Dear colleague,

An AlN barrier on GaN can hold an electron gas even when it has no donors and no surface levels in its gap. The electrons then come from the valence band of the barrier, and they leave holes behind at the surface. The problem below finds the thickness at which this begins.

## Problem

An undoped, metal-face AlN barrier of thickness $d$ lies coherently strained on thick, undoped GaN. Its surface has no electronic states in the gap. Find

1. the critical thickness $d_v$ above which an electron gas and a hole gas exist in equilibrium;
2. the energy still needed to create a separated pair in a barrier of 2.5 nm;
3. the sheet density of each gas, and the field in the barrier, at a thickness of 5 nm.

**Data**

| Quantity | Value | Origin |
|---|---|---|
| AlN band gap $E_g$ | 6.015 eV | compiled value, Feneberg 2010 |
| AlN static dielectric constant along $c$, $\varepsilon_r$ | 9.21 | compiled value, Feneberg 2013 |
| GaN band gap | 3.44 eV | compiled value, Wing 2021 |
| Conduction-band offset $\Delta E_c$ | 1.8 eV | assumed |
| Net polarisation charge $\sigma/q$ | 6 × 10¹³ cm⁻² | assumed |

**Premises and conventions**

- The elementary charge is $q>0$, and $\varepsilon=\varepsilon_r\varepsilon_0$. The height $z$ runs from the interface, $z=0$, to the surface, $z=d$.
- The strained barrier is given the bulk gap and dielectric constant of the table. These, $\Delta E_c$ and $\sigma$ do not depend on $d$ or on the field.
- Immobile charges at the top surface and at the back of the GaN compensate the polarisation of the GaN. They exchange no electrons and add no levels to the gap. The net fixed charges left are $+\sigma$ at the interface and $-\sigma$ at the surface.
- Both gases are sheets of zero thickness, with their carriers at the band edges. Confinement and kinetic energies are set to zero, and level occupations are those of zero temperature.

## Solution

### The bands before any transfer

Write $N_\sigma=\sigma/q$. The two fixed sheets form a parallel-plate capacitor. Gauss's law gives zero field in the GaN and, in the barrier, a field pointing towards the surface,

$$F_0=\frac{\sigma}{\varepsilon}=\frac{qN_\sigma}{\varepsilon}.$$

An electron has charge $-q$, so its potential energy rises by $qF_0z$ between the interface and height $z$. Take the GaN conduction-band edge as the energy zero. The barrier edges are then

$$E_c(z)=\Delta E_c+qF_0z,\qquad E_v(z)=\Delta E_c-E_g+qF_0z .$$

The barrier valence edge is highest at the surface. The lowest conduction edge in the structure is that of the GaN, since $\Delta E_c>0$. Moving an electron from the surface valence edge to the GaN conduction edge at the interface therefore costs

$$0-E_v(d)=\Delta-qF_0d,\qquad \Delta\equiv E_g-\Delta E_c .$$

A pair created wholly inside the field-free GaN costs its gap, 3.44 eV, whatever the barrier thickness. The cost that falls to zero as the barrier grows is the one for transfer from the AlN surface.

### The critical thickness

Each transferred electron leaves one hole, so both gases have the same sheet density $n$. The electrons reduce the interface charge to $+q(N_\sigma-n)$, and the holes reduce the surface charge to $-q(N_\sigma-n)$. The field becomes

$$F(n)=\frac{q(N_\sigma-n)}{\varepsilon}.$$

The next electron costs $\Delta-qF(n)d$. Adding these costs from zero density up to $n$ gives the energy per area of the transfer,

$$W(n)=\int_0^n\left[\Delta-\frac{q^2(N_\sigma-\nu)d}{\varepsilon}\right]d\nu
=n\left(\Delta-\frac{q^2N_\sigma d}{\varepsilon}\right)+\frac{q^2n^2d}{2\varepsilon}.$$

Equilibrium is the minimum of $W$ over $n\ge 0$. The quadratic term is positive. If the bracket in the last expression is positive or zero, the minimum lies at $n=0$ and neither gas exists. If it is negative, the minimum lies at a positive $n$ and both gases exist. The change comes where the bracket vanishes:

$$\boxed{d_v=\frac{\varepsilon\,(E_g-\Delta E_c)}{q\,\sigma}=\frac{\varepsilon\,\Delta}{q^2N_\sigma}}$$

Here $\sigma$ is a charge per area and the energies are in joules. With energies in electronvolts, $\Delta/q$ is the same number in volts.

### Part 1: numbers for the threshold

The energy to be supplied by the field is

$\Delta$ = 6.015 eV − 1.8 eV = 4.215 eV.

For the slope of the bands, $q^2/\varepsilon_0$ = 18.10 eV nm and $N_\sigma$ = 0.600 nm⁻². Hence

$qF_0$ = (18.10 eV nm) × (0.600 nm⁻²) / 9.21 = 1.179 eV/nm.

The critical thickness follows:

$d_v$ = (4.215 eV) / (1.179 eV/nm) = **3.58 nm**.

This is the threshold of the model, since it rests on the assumed offset and polarisation charge.

### Part 2: the thinner barrier

At 2.5 nm the barrier is below the threshold, so $n=0$ and the full field $F_0$ remains. A separated pair still costs

$\Delta-qF_0d$ = 4.215 eV − (1.179 eV/nm)(2.5 nm) = **1.27 eV**.

### Part 3: the thicker barrier

At 5 nm the barrier is above the threshold. Setting $dW/dn=0$ gives

$$\Delta=\frac{q^2(N_\sigma-n)d}{\varepsilon}
\quad\Longrightarrow\quad
n=N_\sigma\left(1-\frac{d_v}{d}\right),\qquad d>d_v .$$

Numerically,

$n$ = (6 × 10¹³ cm⁻²) × [1 − (3.576 nm)/(5 nm)] = **1.71 × 10¹³ cm⁻²**.

This is the density of electrons at the interface and also of holes at the surface. The same equilibrium condition fixes the field:

$F=\Delta/(qd)$ = (4.215 V)/(5 nm) = **0.843 V/nm**.

Above threshold the potential drop across the barrier stays at $\Delta/q$. A thicker barrier therefore has a weaker field and more carriers. The density starts from zero at $d_v$, reaches $N_\sigma/2$ at $2d_v$, and tends to $N_\sigma$ as $d\to\infty$.

The plot below shows the equilibrium density $n$ of each gas against the barrier thickness, with $\Delta E_c$ = 1.8 eV and $N_\sigma$ = 6 × 10¹³ cm⁻² held fixed. The density is zero up to $d_v$, rises most steeply just above it, and then levels off, remaining well below $N_\sigma$ even in the thickest barrier shown.

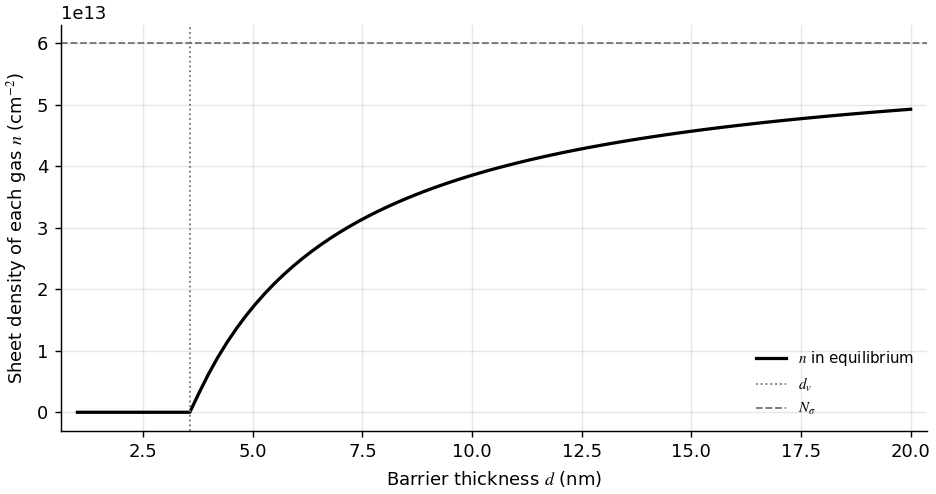

## What a confinement energy would change

Suppose the first electron level lies above the GaN conduction edge, or the first hole level lies below the surface valence edge. Let $w$ be the sum of these two distances at threshold. The first pair then costs $\Delta+w-qF_0d$, and the threshold moves to

$$d=d_v+\frac{w}{qF_0}.$$

With the data above, each electronvolt of $w$ adds 0.848 nm. When you compare a measured onset with this model, $w$ must therefore be added to $\Delta$ before you infer $\sigma$ from the thickness.